Response functions of the constant Lanczos chain: a wrong filling relation and its repair

The response functions of a Lanczos chain give the bond order as a function of the Fermi energy, whereas an element is specified by its number of d electrons. The attempt in Section 2 joins the two incorrectly, and the bond order it reaches is wrong.

1. Model and conventions

Take a lattice of equivalent atoms, each with z equivalent nearest neighbours, and an orthonormal tight-binding basis with zero on-site energy. The five d orbitals of an atom are treated as five identical, independent channels. Within a channel the hopping integral between nearest neighbours is h < 0, and all other matrix elements vanish. The electrons are independent, the temperature is zero, and both spins are equally occupied. N is the number of electrons per orbital, summed over spin, so that 0 ≤ N ≤ 2 and the d count of an atom is N_d = 5N.

From a normalised state |u_0⟩ the Lanczos recursion generates orthonormal states that obey

H|u_n⟩ = b_n|u_(n−1)⟩ + a_n|u_n⟩ + b_(n+1)|u_(n+1)⟩,   (1)

with b_0 = 0 and the other b_n positive. In this basis H is a semi-infinite chain. If |u_0⟩ is the orbital |i⟩ of one atom, then a_0 = 0 and b_1² = ⟨i|H²|i⟩ = zh². The model continues these values along the chain: the reference chain has a_n = 0 for n ≥ 0 and b_n = b = √z |h| for n ≥ 1.

Let G_mn(E) be the elements of the retarded Green function (E + i0 − H)⁻¹ in the chain basis. The density of states per spin on the starting orbital is ρ(E) = −(1/π) Im G_00. The occupation and the bond energy per orbital are

N = 2 ∫ ρ(E) dE,   U = 2 ∫ E ρ(E) dE,   (2)

where energy integrals without stated limits run from −∞ to the Fermi energy E_F. The bond energy per atom is 5U.

A small change of the coefficients changes G by δG = G δH G to first order. Each b_n occurs twice in H, so

δG_00 = Σ_(n≥0) G_0n G_n0 δa_n + 2 Σ_(n≥1) G_0(n−1) G_n0 δb_n.   (3)

Define the response functions, with this sign and without a spin factor, by

χ_0m,n0 = (1/π) Im ∫ G_0m G_n0 dE.   (4)

At fixed E_F, equations (2) and (3) then give

δN = −2 Σ_(n≥0) χ_0n,n0 δa_n − 4 Σ_(n≥1) χ_0(n−1),n0 δb_n.   (5)

The bond order Θ is the element of the spin-summed density matrix between like orbitals on neighbouring atoms i and j. The bonding and antibonding states |±⟩ = (|i⟩ ± |j⟩)/√2 have the occupations N_± = N ± Θ, so that

Θ = (N_+ − N_−)/2.   (6)

The chains started from |±⟩ have a_0 = ±h. The leading bond order is defined by treating this coefficient to first order and holding all the others at their reference values; from here on Θ means this leading term. Insert δa_0 = ±h in (5) and use (6). Summing hopping integral times bond order over the z neighbours gives the bond energy, and hence

Θ = 2|h| χ_00,00,   U = zhΘ.   (7)

For the 5d series we assume z = 12 and b = 2.5 eV throughout, which means |h| = 0.722 eV. The assumed d counts are N_d = 3, 4, 5, 6, 7, 8, 9 for Hf, Ta, W, Re, Os, Ir, Pt. The element symbols label these fillings, and every number below is a result of the model.

2. The wrong attempt

The aim is Θ and U as functions of N. One of the following four steps is false.

Step 1: the Green function. On the reference chain the elements G_n0 satisfy

E G_00 − b G_10 = 1,   E G_n0 − b G_(n−1)0 − b G_(n+1)0 = 0 for n ≥ 1.

Inside the band put E = 2b cos θ with 0 < θ < π. The second equation has the solutions exp(±inθ). A small positive imaginary part of E gives θ a small negative imaginary part, so the solution that decays along the chain is exp(−inθ). The first equation fixes its amplitude:

G_n0 = G_0n = (1/b) exp[−i(n + 1)θ].   (8)

Outside the band, for |E| > 2b, the decaying solution is real and contributes nothing to (2) or (4).

Step 2: the response functions. Put E_F = 2b cos φ, so that φ = π is the empty band and φ = 0 the full one. As E rises from −2b to E_F, θ falls from π to φ, and dE = −2b sin θ dθ. By (8) the product G_0m G_n0 depends on m and n through k = m + n, and its imaginary part is −sin[(k + 2)θ]/b². Writing χ_k for χ_0m,n0,

χ_k = −(2/(πb)) ∫_φ^π sin[(k + 2)θ] sin θ dθ.

Twice the integrand equals cos[(k + 1)θ] − cos[(k + 3)θ]. The sines obtained by integration vanish at θ = π, which leaves

χ_k = (1/(πb)) [sin((k + 1)φ)/(k + 1) − sin((k + 3)φ)/(k + 3)].   (9)

Step 3: bond order and bond energy. The identity sin 3φ = 3 sin φ − 4 sin³φ turns the case k = 0 into χ_0 = 4 sin³φ/(3πb). With b = √z |h|, equation (7) becomes

Θ = (8/(3π√z)) sin³φ,   U = −(8b/(3π)) sin³φ.   (10)

Step 4: the filling. The band runs from −2b to 2b and holds two electrons per orbital. The attempt takes the filled fraction of the states to be the filled fraction of this interval, (E_F + 2b)/(4b). Calling the resulting angle φ_R, it writes

N = 1 + cos φ_R.   (11, wrong)

Then sin²φ_R = 1 − (N − 1)² = N(2 − N), and (10) yields

Θ_R = (8/(3π√z)) [N(2 − N)]^(3/2),   U_R = −(8b/(3π)) [N(2 − N)]^(3/2).   (12, wrong)

For Pt, with N = 1.8, the wrong answer is a bond order of 0.0529 and a bond energy of −2.29 eV per atom, at a Fermi energy of 4 eV.

3. The symptom

Equation (12) vanishes for the empty and the full band, is symmetric under N → 2 − N, and is largest in magnitude at half filling. None of these properties compares the energy with the position of the Fermi level. Two tests that do so follow from (2), whatever the shape of ρ.

The first test concerns the empty states. The first moment of ρ is the on-site energy, which is zero, so the full band has U = 0. The energy of a partly filled band is therefore minus the energy that the missing 2 − N electrons would have. The mean energy Ē of these empty states cannot be lower than E_F, since each of them lies above it:

Ē = −U/(2 − N) ≥ E_F.   (13)

The model Pt atom has one d hole, so Ē is the magnitude of its bond energy. The attempt gives Ē = 2.29 eV together with E_F = 4 eV. Its empty states would lie, on average, 1.71 eV below the Fermi level. No non-negative density of states can produce this pair of values.

The second test concerns the slope. By (2), raising the Fermi level gives dN = 2ρ(E_F) dE_F and dU = 2E_F ρ(E_F) dE_F. Inside the band, therefore, dU/dN = E_F: an added electron enters at the Fermi energy. Differentiating (12) gives instead

dU_R/dN = (8b/π) sin φ_R cos φ_R = (4/π) sin φ_R × E_F.   (14)

The spurious factor (4/π) sin φ_R is 1.27 at half filling and 0.764 for Pt, and it tends to zero at both band edges. Thus U_R/N → 0 as N → 0, although the first electrons enter at the bottom of the band and must each contribute −2b.

4. The faulty line

Steps 1 to 3 can be checked without reference to N. From (8), the density of states of the chain is the semi-ellipse

ρ(E) = sin θ/(πb) = √(4b² − E²)/(2πb²).   (15)

Putting it into the energy integral of (2) gives

U = (8b/π) ∫_φ^π sin²θ cos θ dθ = −(8b/(3π)) sin³φ.

This agrees with (10), which was obtained by the separate route of summing bond orders. The energy is correct as a function of φ, and the fault lies in the passage from φ to N.

The faulty line is (11). Equating the filled fraction of the states with the filled fraction of the energy interval assumes a rectangular band, with the constant density ρ = 1/(4b). The attempt thus takes its energy from the semi-ellipse (15) and its electron count from a rectangle.

The response functions themselves contradict (11). Raise every a_n by the same small amount ε. The spectrum shifts rigidly, which at fixed E_F has the same effect on N as lowering E_F by ε, so δN = −ε dN/dE_F. Comparison with (5) shows that dN/dE_F is twice the sum of the χ_0n,n0. By (9) this sum telescopes:

Σ_(n=0..M) χ_0n,n0 = (1/(πb)) [sin φ − sin((2M + 3)φ)/(2M + 3)].

The last term vanishes as M → ∞, and so

dN/dE_F = 2 sin φ/(πb).   (16)

Equation (11) has dN/dE_F = 1/(2b). The ratio of the two slopes is (4/π) sin φ, the spurious factor of (14). A rectangle of another width cannot remove the conflict, because its slope dN/dE_F is again a constant, while (16) varies across the band.

5. The mended derivation

Steps 1 to 3 stand. Step 4 is replaced by counting the electrons with the same Green function that produced the response functions. From (2) and (15),

N = (4/π) ∫_φ^π sin²θ dθ = (2/π) [π − φ + (sin 2φ)/2].   (17)

Its derivative is dN/dφ = −(4/π) sin²φ. Division by dE_F/dφ = −2b sin φ reproduces (16).

For a given filling, (17) is solved in the form

2φ − sin 2φ = π(2 − N).   (18)

The left side increases strictly from 0 to 2π as φ goes from 0 to π, so each N between 0 and 2 has one root. Equations (9) and (17) together give every response function as a function of filling, with φ as the parameter. Expanding the multiple angles in (9), the first three are

χ_00,00 = (4/(3πb)) sin³φ,
χ_00,10 = (2/(πb)) sin³φ cos φ,
χ_01,10 = χ_00,20 = (8/(15πb)) sin³φ (6 cos²φ − 1).   (19)

The replacement φ → π − φ sends N to 2 − N and multiplies χ_k by (−1)^k. The leading bond order is therefore symmetric about half filling. It is given by (10) with φ from (18). At N = 1 the root is φ = π/2, and

Θ = 8/(3π√z),   (20)

which is 0.245 for the assumed coordination. These results hold under the premises of Section 1: a constant reference chain, zero temperature, and first order in δa_0 with the other coefficients held fixed.

Both tests of Section 3 are now met. The slope is

dU/dN = [−(8b/π) sin²φ cos φ] / [−(4/π) sin²φ] = 2b cos φ = E_F.

Integrating this from the full band, where U = 0, gives (13), because E_F increases with N. For Pt the mended values are E_F = 3.44 eV and Ē = 4.07 eV, so the mean energy of the empty states lies between the Fermi level and the top of the band at 5 eV.

Near the full band, (18) reduces to 2 − N ≈ 4φ³/(3π). Equation (10) then gives U ≈ −2b(2 − N): each hole removes an electron of energy 2b. By symmetry U ≈ −2bN near the empty band. The bond energy is linear in the number of carriers at both edges, where (12) has the power 3/2.

6. Size of the error

The sign of the error follows from the number of electrons that the chain holds at the Fermi level chosen by the attempt. The excess of (17) over (11) at the same angle is

D(φ) = (2/π) [π − φ + (sin 2φ)/2] − 1 − cos φ,

with the derivative

dD/dφ = sin φ [1 − (4/π) sin φ].

D vanishes at φ = 0 and at φ = π/2. Between them it first rises and then falls, so it is positive, with its maximum at sin φ = π/4. Above half filling the attempt therefore places the Fermi level too high. By symmetry it places it too low below half filling. The largest miscount is 0.577 electrons per atom, reached at the nominal d counts 1.91 and 8.09.

In both halves of the band φ_R lies farther from π/2 than φ does. The ratio of the wrong to the mended result,

r = Θ_R/Θ = U_R/U = [N(2 − N)]^(3/2)/sin³φ,   (21)

is consequently less than 1 for every partly filled band except at N = 1, where it equals 1. The attempt reproduces the half-filling value (20), so a check of that value cannot reveal the slip. The ratio r depends on the filling alone and is independent of the assumed b and z.

The wrong bond order touches the mended one at half filling and falls below it on either side, as the figure shows by plotting both against N_d for z = 12, with points at the fillings of Hf to Pt. Towards the band edges Θ vanishes linearly in the number of carriers, whereas Θ_R vanishes with the power 3/2. At the filling of Pt the attempt gives only 0.053 against the mended 0.094.

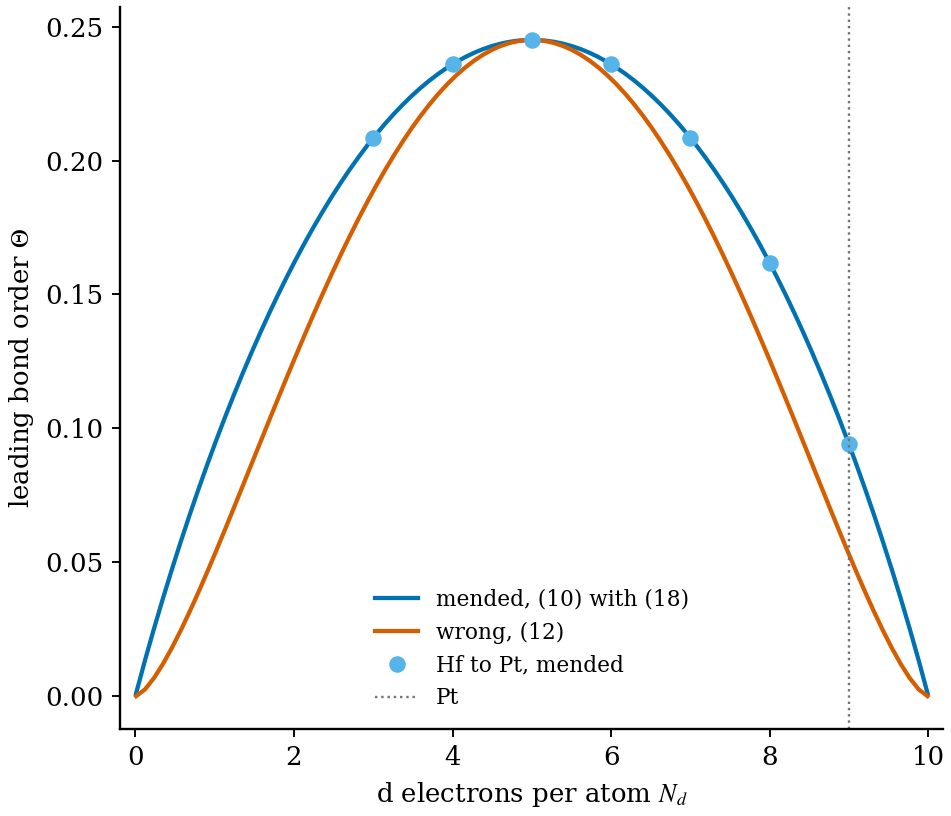

Table 1 lists the two angles in radians, the d count that the chain holds when filled to φ_R, and the two bond orders. Table 2 lists the bond energies per atom and their common relative error with the bond orders, r − 1.

Table 1. Fermi angles and leading bond orders of the model

Element   N_d   φ_R   φ   count at φ_R   Θ wrong   Θ mended
Hf   3   1.982   1.896   2.52   0.189   0.208
Ta   4   1.772   1.729   3.74   0.230   0.236
W    5   1.571   1.571   5.00   0.245   0.245
Re   6   1.369   1.412   6.26   0.230   0.236
Os   7   1.159   1.245   7.48   0.189   0.208
Ir   8   0.927   1.057   8.58   0.125   0.162
Pt   9   0.644   0.813   9.48   0.053   0.094

Table 2. Bond energies per atom of the model

Element   5U wrong (eV)   5U mended (eV)   r − 1 (%)
Hf   -8.17   -9.03   -9.5
Ta   -9.98   -10.22   -2.3
W    -10.61   -10.61   0
Re   -9.98   -10.22   -2.3
Os   -8.17   -9.03   -9.5
Ir   -5.43   -7.00   -22.4
Pt   -2.29   -4.07   -43.7

The pairs Hf, Os and Ta, Re have equal errors, because their fillings are related by N → 2 − N. The relative error grows steadily from W to Pt. For Pt the attempt misses 44% of the bond order and 1.78 eV of binding per atom.

Two expansions describe this growth. Near half filling (17) gives cos φ ≈ π(N − 1)/4, while (11) gives cos φ_R = N − 1. To second order in N − 1,

r ≈ 1 − (3/2)(1 − π²/16)(N − 1)².

For Ta and Re this is a deficit of 2.3%. Near the full band sin³φ ≈ (3π/4)(2 − N), and

r ≈ (8√2/(3π)) √(2 − N),

so the fraction of the bond order that the attempt retains tends to zero as the band fills.

At fixed N neither angle depends on b, and both versions of the bond energy are proportional to b. If all bonds are stretched together, with h a function of their length, the derivative of the bond energy with respect to that length is therefore in error by the same factor r. Multiplying b by 1/r, which is 1.78 for Pt, would restore the bond energy. It would leave the bond order wrong, since Θ in (10) contains no b, and for Pt it would leave (13) violated, since both sides scale with b.

The slip also moves the zeros of χ_01,10 inside the band. By (19), this function, which through (5) sets the response of the occupation to δa_1, changes sign at cos φ = ±1/√6. Equation (17) places these zeros at N_d = 2.48 and 7.52, while (11) places them at 2.96 and 7.04. Between each true zero and its displaced counterpart the attempt gives χ_01,10 the wrong sign. The fillings of Hf and Os lie just inside the displaced zeros. For both, the attempt gives χ_01,10 = −0.00209 eV⁻¹ against the mended −0.0223 eV⁻¹, too small in magnitude by a factor of 10.7.